# Appendix. The solubility minimum of an apolar solute in water

## Premises and conventions

An apolar solute passes from a source phase into liquid water at fixed total pressure. The source is either the pure liquid solute, taken to contain no water, or an ideal gas in which the solute has a fixed partial pressure. The chemical potential of the solute in the source is $\mu^{\mathrm{src}}(T)$, where $T$ is the absolute temperature.

The aqueous solution is ideal-dilute. At solute mole fraction $x$ the chemical potential is $\mu^*(T)+RT\ln x$, where $R$ is the gas constant and $\mu^*$ does not depend on $x$. The standard molar Gibbs energy of transfer into water is $\Delta G=\mu^*-\mu^{\mathrm{src}}$. The entropy, enthalpy and heat capacity of transfer are

$$\Delta S=-\frac{d\,\Delta G}{dT},\qquad \Delta H=\Delta G+T\Delta S,\qquad \Delta C_p=\frac{d\,\Delta H}{dT},\tag{1}$$

with all derivatives taken at the fixed pressures.

These premises hold on a temperature interval $J$ in which the water remains liquid and the source keeps its phase. From Problem 2 on, $\Delta C_p$ is a positive constant on $J$. An extremum of the resulting formulas is an extremum of the system when its temperature lies in $J$.

## Problem 1. The condition for a minimum

*Express the solubility $x(T)$ through $\Delta G$. Find where it is stationary and what makes the stationary point a minimum.*

**Solution.** At saturation the two chemical potentials are equal, $\mu^*+RT\ln x=\mu^{\mathrm{src}}$, so

$$\ln x=-\frac{\Delta G}{RT}.\tag{2}$$

The solubility therefore falls when $\Delta G/T$ rises. By Eq. (1),

$$\frac{d}{dT}\frac{\Delta G}{T}=-\frac{\Delta S}{T}-\frac{\Delta G}{T^2}=-\frac{\Delta H}{T^2},\qquad \frac{d\ln x}{dT}=\frac{\Delta H}{RT^2}.\tag{3}$$

These are the Gibbs–Helmholtz and van 't Hoff equations. They show that $x$ is stationary where $\Delta H=0$. A second differentiation gives

$$\frac{d^2\ln x}{dT^2}=\frac{\Delta C_p}{RT^2}-\frac{2\Delta H}{RT^3}.$$

The last term vanishes at the stationary point, which is thus a minimum if $\Delta C_p>0$. If instead $\Delta C_p$ vanished throughout $J$, a nonzero $\Delta H$ would keep its sign and the solubility would be monotonic.

## Problem 2. Constant heat capacity

*Let $\Delta H_0$ and $\Delta S_0$ be the values at a reference temperature $T_0$ in $J$, with $\Delta H_0<T_0\,\Delta C_p$. Write $\Delta G(T)$ in terms of the temperatures $T_h$ and $T_s$ at which $\Delta H$ and $\Delta S$ vanish.*

**Solution.** Differentiating $\Delta H=\Delta G+T\Delta S$ gives $\Delta C_p=T\,d\Delta S/dT$. Integration from $T_0$ then yields

$$\Delta H=\Delta H_0+\Delta C_p\,(T-T_0),\qquad \Delta S=\Delta S_0+\Delta C_p\ln\frac{T}{T_0}.$$

Both functions increase strictly, and each has one zero:

$$T_h=T_0-\frac{\Delta H_0}{\Delta C_p},\qquad T_s=T_0\exp\left(-\frac{\Delta S_0}{\Delta C_p}\right).\tag{4}$$

The condition on $\Delta H_0$ makes $T_h$ positive, and the exponential makes $T_s$ positive. Eliminating $\Delta H_0$ and $\Delta S_0$ gives

$$\Delta H=\Delta C_p\,(T-T_h),\qquad \Delta S=\Delta C_p\ln\frac{T}{T_s},\tag{5}$$

and $\Delta G=\Delta H-T\Delta S$ becomes

$$\Delta G(T)=\Delta C_p\left[(T-T_h)-T\ln\frac{T}{T_s}\right].\tag{6}$$

## Problem 3. Two maxima and their order

*Locate the maxima of $\Delta G/T$ and of $\Delta G$, and determine which lies at the higher temperature.*

**Solution.** Equations (3) and (5) give

$$\frac{d}{dT}\frac{\Delta G}{T}=-\frac{\Delta C_p\,(T-T_h)}{T^2}.$$

This derivative is positive below $T_h$ and negative above it. Hence $\Delta G/T$ has its single maximum at $T_h$, and the solubility has its single minimum there. Dissolution is exothermic below $T_h$ and endothermic above it.

For $\Delta G$ itself,

$$\frac{d\,\Delta G}{dT}=-\Delta C_p\ln\frac{T}{T_s},\qquad \frac{d^2\Delta G}{dT^2}=-\frac{\Delta C_p}{T}<0,$$

so $\Delta G$ is concave and has its single maximum at $T_s$. Its values at the two temperatures are

$$\Delta G(T_h)=\Delta C_p\,T_h\ln\frac{T_s}{T_h},\qquad \Delta G(T_s)=\Delta C_p\,(T_s-T_h).\tag{7}$$

The first is purely entropic, since $\Delta H(T_h)=0$, and the second is purely enthalpic, since $\Delta S(T_s)=0$.

Because $\Delta C_p\,T_h>0$, the first of Eqs. (7) shows that $\Delta G(T_h)>0$ is equivalent to $T_s>T_h$. With the abbreviation $c=\Delta C_p/R$, Eq. (2) gives the minimum solubility as

$$x_{\min}=\left(\frac{T_h}{T_s}\right)^{c}.\tag{8}$$

A dilute saturated solution has $x_{\min}<1$, so its solubility minimum lies below the maximum of $\Delta G$ on the temperature axis.

Between $T_h$ and $T_s$ the enthalpy of transfer is positive and the entropy of transfer is negative. In this range $\Delta G$ and the solubility both increase on heating: $\Delta G$ grows, but by a smaller fraction than $T$ does.

## Problem 4. The shape of the minimum

*Find $x/x_{\min}$ as a function of $T/T_h$. Determine how $\Delta C_p$ controls the position and width of the minimum, and which side is steeper.*

**Solution.** Equations (2) and (6) give $\ln x=c\,[\,T_h/T-1+\ln(T/T_s)\,]$. Subtracting the logarithm of Eq. (8) removes $T_s$:

$$\ln\frac{x}{x_{\min}}=c\,f\!\left(\frac{T}{T_h}\right),\qquad f(\tau)=\ln\tau+\frac1\tau-1.\tag{9}$$

With $u=(T-T_h)/T_h$, the Taylor expansion is

$$f(1+u)=\frac{u^2}{2}-\frac{2u^3}{3}+O(u^4).$$

To quadratic order, the solubility reaches $r\,x_{\min}$, for a factor $r>1$, at the temperatures $T_h\pm w$, where

$$w=T_h\sqrt{\frac{2\ln r}{c}}.\tag{10}$$

A large heat capacity thus has two effects. At fixed $\Delta H_0$ it draws the minimum toward $T_0$, because Eq. (4) gives $|T_h-T_0|=|\Delta H_0|/\Delta C_p$. At fixed $T_h$ it narrows the minimum, because $w$ is proportional to $\Delta C_p^{-1/2}$.

To compare the two sides, define $D(u)=f(1-u)-f(1+u)$ for $0\le u<1$. Then $D(0)=0$ and

$$\frac{dD}{du}=\frac{u}{(1-u)^2}-\frac{u}{(1+u)^2}=\frac{4u^2}{(1-u^2)^2}.$$

Hence $D>0$ for $0<u<1$. Cooling from $T_h$ raises the solubility more than heating by the same amount.

## Problem 5. Concentration scale and source phase

*(a) How do $T_h$ and $T_s$ change when the solubility is expressed as $kx$, with a constant $k>0$? (b) Given $T_h$ for the liquid source, find the solubility minimum of the same solute supplied as a gas.*

**Solution.** (a) Equation (2) keeps its form on the new scale if $\Delta G$ is replaced by $\Delta G'=\Delta G-RT\ln k$. By Eq. (1), $\Delta S'=\Delta S+R\ln k$, while $\Delta H$ and $\Delta C_p$ are unchanged. Equation (5) then gives

$$T_h'=T_h,\qquad T_s'=T_s\,k^{-1/c}.\tag{11}$$

The solubility minimum stays in place, whereas the maximum of the Gibbs energy depends on the standard state. The order $T_s'>T_h$ holds as long as $kx_{\min}<1$.

(b) Let the fixed partial pressure lie below the saturation pressure of the liquid solute throughout $J$. Let $L(T)$ be the molar enthalpy of vaporization of the solute, with a constant slope $\lambda=dL/dT<\Delta C_p$. Transfer from the gas is condensation followed by transfer from the liquid, so Hess's law gives

$$\Delta H_{\mathrm g}=\Delta H-L=(\Delta C_p-\lambda)(T-T_h)-L(T_h).$$

The hydration heat capacity of the gas is the positive constant $\Delta C_p-\lambda$, so Problem 3 applies to it. The solubility of the gas is lowest where $\Delta H_{\mathrm g}=0$, at

$$T_{h,\mathrm g}=T_h+\frac{L(T_h)}{\Delta C_p-\lambda}.\tag{12}$$

For $L(T_h)>0$ this minimum lies above that of the liquid.

## Problem 6. A model of liquid n-hexane in water

*Represent liquid n-hexane dissolving in water by a model with the following assumed parameters at $T_0$ = 300 K: $\Delta H_0$ = 1 kJ/mol, $\Delta S_0$ = −100 J/(mol K) and $\Delta C_p$ = 400 J/(mol K). Assume that $J$ extends from 275 K to 400 K, at a pressure that keeps both phases liquid. For the vapor, assume $L(T_h)$ = 30 kJ/mol and $\lambda$ = −50 J/(mol K). Find the two characteristic temperatures, the minimum solubility and the range in which $x$ stays below $r\,x_{\min}$ for $r$ = 1.1. Then apply Problem 5.*

**Solution.** All the following values rest on the assumed parameters and are properties of the model. Equation (4) gives $T_h$ = 297.5 K and $T_s$ = 385.2 K, both inside $J$. With $c$ = 48.1, Eq. (8) gives $x_{\min}$ = 4.00 × 10⁻⁶. Equations (2), (5) and (6) give the table, in which energies are in kJ/mol.

| $T$ (K) | $\Delta H$ | $T\Delta S$ | $\Delta G$ | $x$ |
|---|---|---|---|---|
| 275 | -9.00 | -37.07 | 28.07 | 4.66 × 10⁻⁶ |
| 297.5 ($T_h$) | 0 | -30.75 | 30.75 | 4.00 × 10⁻⁶ |
| 340 | 17.00 | -16.98 | 33.98 | 6.03 × 10⁻⁶ |
| 385.2 ($T_s$) | 35.08 | 0 | 35.08 | 1.75 × 10⁻⁵ |
| 400 | 41.00 | 6.03 | 34.97 | 2.71 × 10⁻⁵ |

Equation (10) gives the half-width $w$ = 18.7 K. Solving Eq. (9) numerically for $x=r\,x_{\min}$ places the ends of the range at 279.5 K and 317.0 K. They lie 18.0 K below and 19.5 K above $T_h$, so the cold end is the nearer one, as Problem 4 requires.

To first order in $x$, the molality divided by $m^\circ$ = 1 mol/kg equals $kx$ with $k=1/(N_A m_{\mathrm w}m^\circ)$. Here $N_A$ is the Avogadro constant and $m_{\mathrm w}$ = 18 amu is the mass of a water molecule, so $k$ = 55.6. On this scale Eq. (11) moves the maximum of the Gibbs energy to 354.3 K and leaves $T_h$ unchanged. Replacing the liquid source by the vapor moves the solubility minimum to 364.2 K, by Eq. (12), which is still inside $J$.

The model liquid is thus least soluble at 297.5 K, near room temperature, because the ratio $\Delta H_0/\Delta C_p$ puts the zero of its transfer enthalpy 2.5 K below $T_0$. Its Gibbs energy of transfer on the mole-fraction scale peaks 87.7 K above the solubility minimum. Over that interval $\Delta G$ rises by 4.34 kJ/mol while the solubility increases by a factor of 4.38.

How can the solubility rise while the Gibbs energy of transfer is still rising? The plot shows $\Delta G$ from Eq. (6) and $\Delta G/T=-R\ln x$ across $J$, each divided by its value at $T_h$, for the model liquid with $\Delta C_p$ = 400 J/(mol K). The ratio $\Delta G/T$, which sets the solubility, peaks at $T_h$ = 297.5 K and then falls, whereas $\Delta G$ keeps growing, by a smaller fraction than $T$ does, up to $T_s$ = 385.2 K.

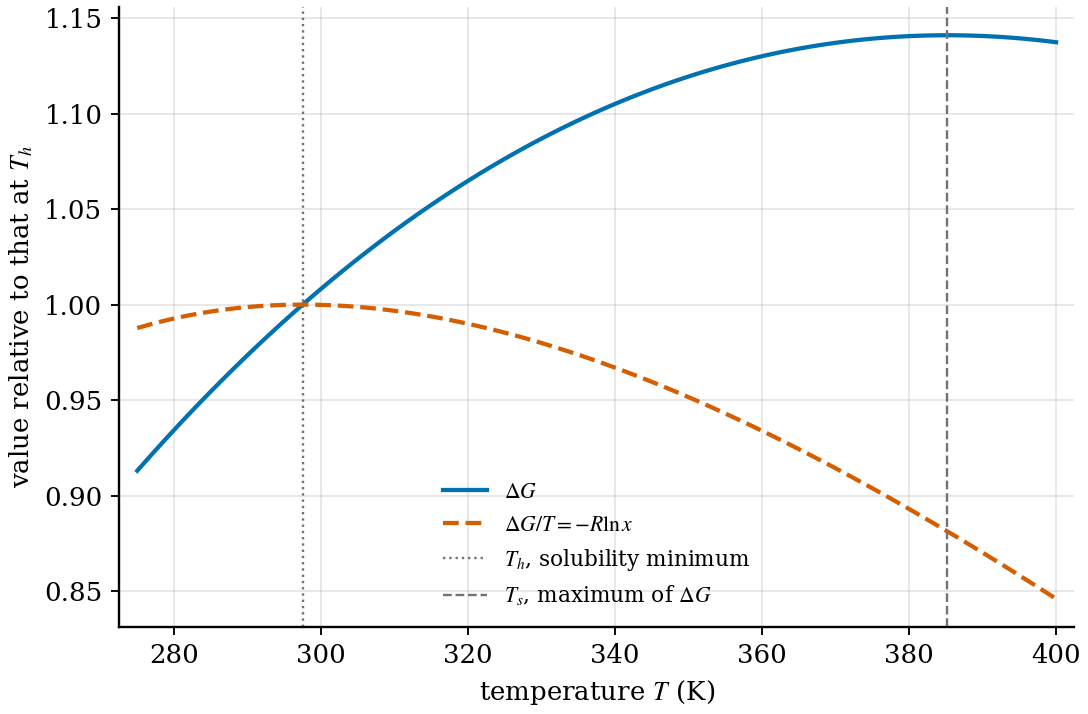

